# Separating linewidth from radiated field at an absorption edge

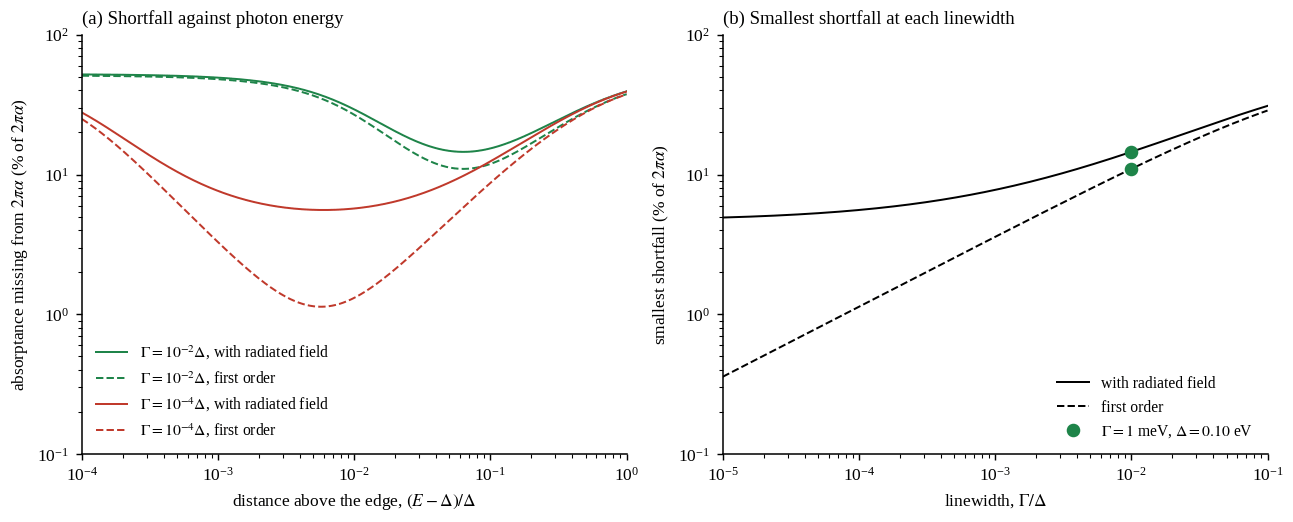

An atomically thin sheet whose electrons behave as massive Dirac particles, with four equal copies (two valleys, two spins), ideally absorbs a fraction $2\pi\alpha\approx4.6\%$ of normally incident light just above its gap $\Delta$. Here $\alpha$ is the fine-structure constant. The figure shows how much of this value is missing in a calculation for a cold, undoped, freely suspended sheet with independent electrons. $E$ is the photon energy and $\Gamma$ the half width of the Lorentzian that broadens the response.

**Two sources of loss.** Broadening smears the absorption step, so part of its height is missing close to the edge. Further up, the transitions themselves weaken. For small distances $d=(E-\Delta)/\Delta$, the two fractional losses are about $\Gamma/(\pi\Delta d)$ and $d$. Their sum is smallest at $d\approx\sqrt{\Gamma/(\pi\Delta)}$, which places the valleys of the dashed curves in panel (a).

The solid curves add a loss of another kind. The current driven in the sheet radiates, and this field opposes the incident one. Near the ideal step height, the real part of the response alone reduces the intensity acting on the electrons by the factor $1/(1+\pi\alpha)^2\approx0.956$. A narrower line does not remove this loss, and the solid curve in panel (b) flattens towards the left while the dashed one keeps falling.

**The ambiguity.** Suppose that only the smallest shortfall of a sample is known. In panel (b), start on the solid curve at $\Gamma/\Delta=10^{-4}$ and move horizontally to the right. The dashed curve is met near $2.5\times10^{-3}$. The same minimum can therefore be explained in two ways:

- **Narrow line:** $\Gamma/\Delta=10^{-4}$, with most of the loss due to the radiated field.
- **Broad line:** a linewidth about 25 times larger, with the radiated field left out and all of the loss assigned to the electrons.

**The deciding measurement.** The two accounts place the minimum at different energies, but the valley of the red solid curve is so flat that its lowest point would be hard to locate. The flank on its left is a better place to measure. At $d=10^{-3}$, the broadened step has the approximate height factor

$$1-\frac{1}{\pi}\arctan\frac{\Gamma}{E-\Delta}.$$

For the broad line this is $1-\arctan(2.5)/\pi\approx0.62$, a shortfall of about 38%. The prediction for the narrow line is the height of the red solid curve at the same $d$. The two differ by more than a quarter of $2\pi\alpha$, or over one percent of the incident light, although their minima agree.

For a gap of 0.10 eV, a rough value for stanene, the measurement lies 0.1 meV above the edge. The plan is then:

1. Cool the sheet; at 77 K, thermal occupation lowers the absorption at this edge by only about 0.1%.
2. Locate the edge as the energy where the absorptance is close to half of $2\pi\alpha$. The left end of the green curves shows this level.
3. Measure at $d=10^{-3}$ and at the minimum, with a spectral resolution well below 0.1 meV, since instrumental width acts like additional $\Gamma$.

**A test without a line model.** In real freestanding stanene, the attraction between electron and hole is expected to be strong enough to change both the position and the shape of the onset. The curves drawn here would then no longer serve as a template. The radiated field can still be separated out. For a suspended sheet much thinner than the wavelength, the transmitted field is the field acting on the electrons. Dividing the absorptance by the transmittance therefore gives the absorptance that the electrons would show if the incident field acted on them unaltered.

In the present model, this division carries each solid curve onto the dashed curve of its colour. At the red minimum the calculated transmittance is about 95.5%, and the vertical distance to be closed corresponds to roughly 0.2% of the incident light. Transmittance and reflectance must therefore be known to a few hundredths of a percent of the incident light. Any shortfall that survives the division belongs to the electronic response; the part that disappears was due to the sheet's own field.